# Gradient formula and the velocity-gauge photoionisation amplitude of Li 2s

## Problem

Spherical harmonics and Clebsch–Gordan coefficients follow the Condon–Shortley convention. With $\mathbf e_0=\mathbf e_z$ and $\mathbf e_{\pm1}=\mp(\mathbf e_x\pm i\mathbf e_y)/\sqrt2$, the vector spherical harmonics are

$$\mathbf Y_{l,L,m}=\sum_q\langle L,m-q;1,q|l,m\rangle\,Y_{L,m-q}\,\mathbf e_q .$$

Model the valence electron of lithium as a nonrelativistic particle, with spectator spin, in the potential

$$V=-E_h\left(\frac1\xi+\frac{\beta}{\xi^2}\right),\qquad \xi=\frac r{a_0},$$

with an assumed core parameter $\beta=$ 0.12. Here $a_0=$ 0.05292 nm and $E_h=$ 27.21 eV. Radial functions are taken real, positive near the origin and of finite kinetic energy there. The 2s state is the s state with one radial node, and continuum states are normalised to $\delta(\varepsilon-\varepsilon')$ in energy. Light with $\hbar\omega=$ 6 eV, polarised along $z$, acts to first order in the dipole approximation.

(a) Expand $\nabla[f(r)Y_{lm}]$ in vector spherical harmonics.

(b) Find the velocity-gauge amplitude $M=\langle\varepsilon lm|\partial_z|2s\rangle$.

(c) Find the photoionisation cross section $\sigma$.

## Result

(a) For twice differentiable $f$ and $r>0$,

$$\nabla[fY_{lm}]=\sqrt{\frac l{2l+1}}\left(f'+\frac{l+1}r f\right)\mathbf Y_{l,l-1,m}-\sqrt{\frac{l+1}{2l+1}}\left(f'-\frac lr f\right)\mathbf Y_{l,l+1,m},\tag{1}$$

where the first term is absent for $l=0$. In particular,

$$\nabla(r^lY_{lm})=\sqrt{l(2l+1)}\;r^{l-1}\,\mathbf Y_{l,l-1,m}.\tag{2}$$

(b) The electron leaves in the p wave with $m=0$, and the model's amplitude is $M=$ −0.923 nm⁻¹ eV$^{-1/2}$.

(c) The model's cross section is $\sigma=$ 2.38 × 10⁻¹⁸ cm².

## Solution

### (a) Gradient formula

The field $\hat{\mathbf r}$ is invariant under rotations, so $\hat{\mathbf r}Y_{lm}$ has total angular momentum $(l,m)$. Its Cartesian components have parity $(-1)^{l+1}$, which excludes $L=l$. Hence

$$\hat{\mathbf r}\,Y_{lm}=\sum_{L=l\pm1}c_L\mathbf Y_{l,L,m},$$

with $c_L$ independent of $m$. Compare the $z$ component at $m=0$ with the Legendre recurrence

$$\cos\theta\,Y_{l0}=\frac{l\,Y_{l-1,0}}{\sqrt{(2l-1)(2l+1)}}+\frac{(l+1)\,Y_{l+1,0}}{\sqrt{(2l+1)(2l+3)}}.$$

Since $\langle l-1,0;1,0|l,0\rangle=\sqrt{l/(2l-1)}$ and $\langle l+1,0;1,0|l,0\rangle=-\sqrt{(l+1)/(2l+3)}$,

$$c_{l-1}=\sqrt{\frac l{2l+1}},\qquad c_{l+1}=-\sqrt{\frac{l+1}{2l+1}}.$$

The product rule gives $2\nabla\psi=\nabla^2(\mathbf r\psi)-\mathbf r\nabla^2\psi$. Each Cartesian component of $\mathbf Y_{l,L,m}$ is a spherical harmonic of degree $L$, so the Laplacian acts on its radial factor as $\Delta_L=\partial_r^2+(2/r)\partial_r-L(L+1)/r^2$. For $\psi=fY_{lm}$, the coefficient of $c_L\mathbf Y_{l,L,m}$ in $\nabla\psi$ is therefore

$$\tfrac12\left[\Delta_L(rf)-r\Delta_lf\right]=f'+\frac{2+l(l+1)-L(L+1)}{2r}\,f .$$

The fraction equals $(l+1)/r$ for $L=l-1$ and $-l/r$ for $L=l+1$, which proves (1). For $f=r^l$ the two brackets in (1) become $(2l+1)r^{l-1}$ and zero, which proves (2).

### (b) Amplitude

Write the radial functions as $R_s=a_0^{-3/2}u/\xi$ and $R_p=(a_0^3E_h)^{-1/2}w/\xi$. At energy $E$, the dimensionless functions $y=u,w$ obey

$$-\tfrac12y''+\left[\frac{\lambda_l(\lambda_l+1)}{2\xi^2}-\frac1\xi\right]y=\frac E{E_h}\,y,\qquad \lambda_l(\lambda_l+1)=l(l+1)-2\beta .$$

Near the origin $y\propto\xi^{\lambda_l+1}$, and finite kinetic energy selects the root $\lambda_l=-\tfrac12+\sqrt{(l+\tfrac12)^2-2\beta}$. Thus $s\equiv\lambda_0=$ −0.400 and $\lambda\equiv\lambda_1=$ 0.918.

With $\nu=s+2$ and $\rho=2\xi/\nu$, the normalised solution with one node is

$$u=\frac{\rho^{s+1}(2s+2-\rho)\,e^{-\rho/2}}{\nu\sqrt{\Gamma(2s+3)}}.$$

Its binding energy is $E_h/(2\nu^2)=$ 5.315 eV. The photoelectron therefore has $\varepsilon=$ 0.685 eV and the dimensionless wave number $k=\sqrt{2\varepsilon/E_h}=$ 0.224.

The energy-normalised continuum solution is $w=\sqrt{2/(\pi k)}\,F_\lambda$, where $F_\lambda$ is the regular Coulomb function of unit asymptotic amplitude. With $\eta=-1/k$,

$$F_\lambda=\frac{2^\lambda e^{-\pi\eta/2}\,|\Gamma(\lambda+1+i\eta)|}{\Gamma(2\lambda+2)}\,(k\xi)^{\lambda+1}e^{-ik\xi}\,{}_1F_1(\lambda+1-i\eta;\,2\lambda+2;\,2ik\xi).$$

For $l=0$, (1) gives $\nabla(R_sY_{00})=-R_s'\,\mathbf Y_{0,1,0}$, and $\mathbf e_z\cdot\mathbf Y_{0,1,0}=-Y_{10}/\sqrt3$. Orthogonality of the harmonics then selects the final state $l=1$, $m=0$, with

$$M=\frac1{\sqrt3}\int_0^\infty R_pR_s'\,r^2dr=\frac{D}{a_0\sqrt{3E_h}},\qquad D=\int_0^\infty w\left(u'-\frac u\xi\right)d\xi .\tag{3}$$

The bound-state factor is

$$u'-\frac u\xi=\frac{\rho^s\left[\rho^2-4(s+1)\rho+4s(s+1)\right]e^{-\rho/2}}{\nu^2\sqrt{\Gamma(2s+3)}}.$$

Numerical integration gives $D=$ −0.4415, so

$M=$ −0.4415 / [0.05292 nm × (81.63 eV)$^{1/2}$] = −0.923 nm⁻¹ eV$^{-1/2}$.

**Check with the lowering term.** Applied to $R_pY_{10}$, the first term of (1) gives $\langle2s|\partial_z|\varepsilon10\rangle=\tilde D/(a_0\sqrt{3E_h})$, with $\tilde D=\int_0^\infty u\,(w'+w/\xi)\,d\xi$. The integrands of $D$ and $\tilde D$ add up to $(uw)'$, and $uw$ vanishes at both limits, so $\tilde D=-D$. Numerical integration gives $\tilde D=$ 0.4415.

**Check with the length form.** Because $V$ commutes with $z$, the Hamiltonian obeys $[H,z]=-(\hbar^2/m_e)\partial_z$. This requires $D=-(\hbar\omega/E_h)Q$, with $Q=\int_0^\infty w\,\xi\,u\,d\xi$. Integration gives $Q=$ 2.002 and $-(\hbar\omega/E_h)Q=$ −0.4415, in agreement with (3).

### (c) Cross section

In SI units, the vector potential $\mathbf A=A_0\mathbf e_z\cos\omega t$ couples to the electron of charge $-e$ through $(e/m_e)\mathbf A\cdot\mathbf p$, with $\mathbf p=-i\hbar\nabla$. Fermi's golden rule for energy-normalised final states gives the rate

$$W=\frac{2\pi}\hbar\left(\frac{e\hbar A_0}{2m_e}\right)^2|M|^2 .$$

Divide by the photon flux $\epsilon_0c\,\omega A_0^2/(2\hbar)$ and use $\alpha=e^2/(4\pi\epsilon_0\hbar c)$ and $\hbar^2/m_e=E_ha_0^2$:

$$\sigma=\frac{4\pi^2\alpha\hbar^3}{m_e^2\,\omega}|M|^2=\frac{4\pi^2\alpha}3\,a_0^2\,\frac{E_h}{\hbar\omega}\,D^2 .$$

For the model atom,

$\sigma=$ 0.09603 × 2.800 × 10⁻¹⁷ cm² × (27.21 eV / 6 eV) × 0.1949 = 2.38 × 10⁻¹⁸ cm².

The photon energy $\hbar\omega$ is varied in the plot from just above the threshold at 5.315 eV, with $\beta=$ 0.12 held fixed. The cross section, which is the same in the velocity and length forms, is finite at threshold and falls off at high photon energies. The vertical line marks the problem's $\hbar\omega=$ 6 eV, where $\sigma=$ 2.38 × 10⁻¹⁸ cm².

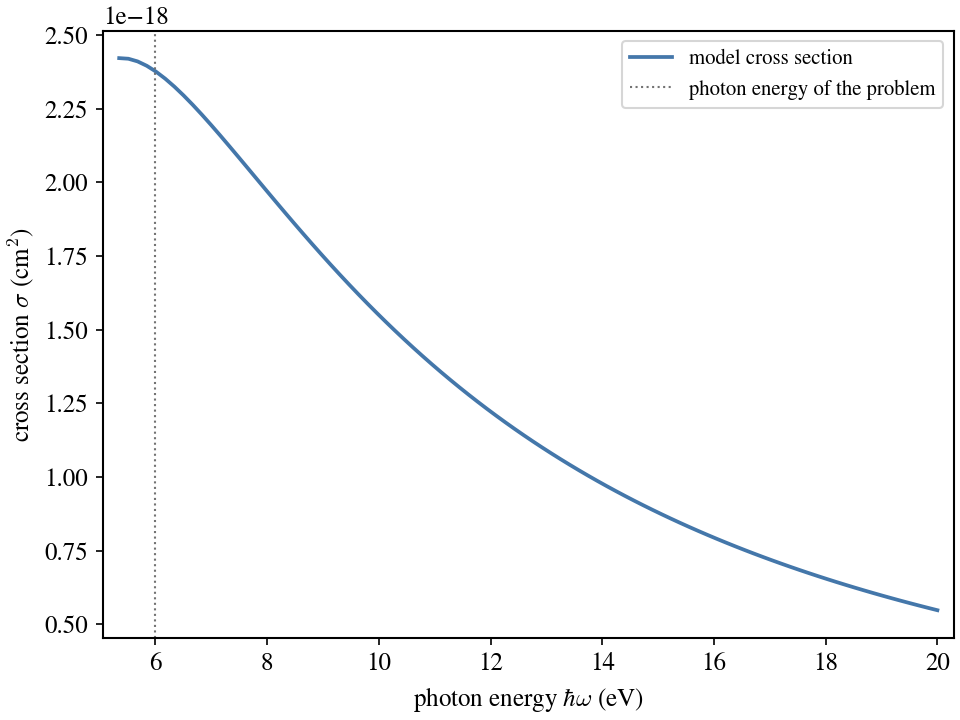

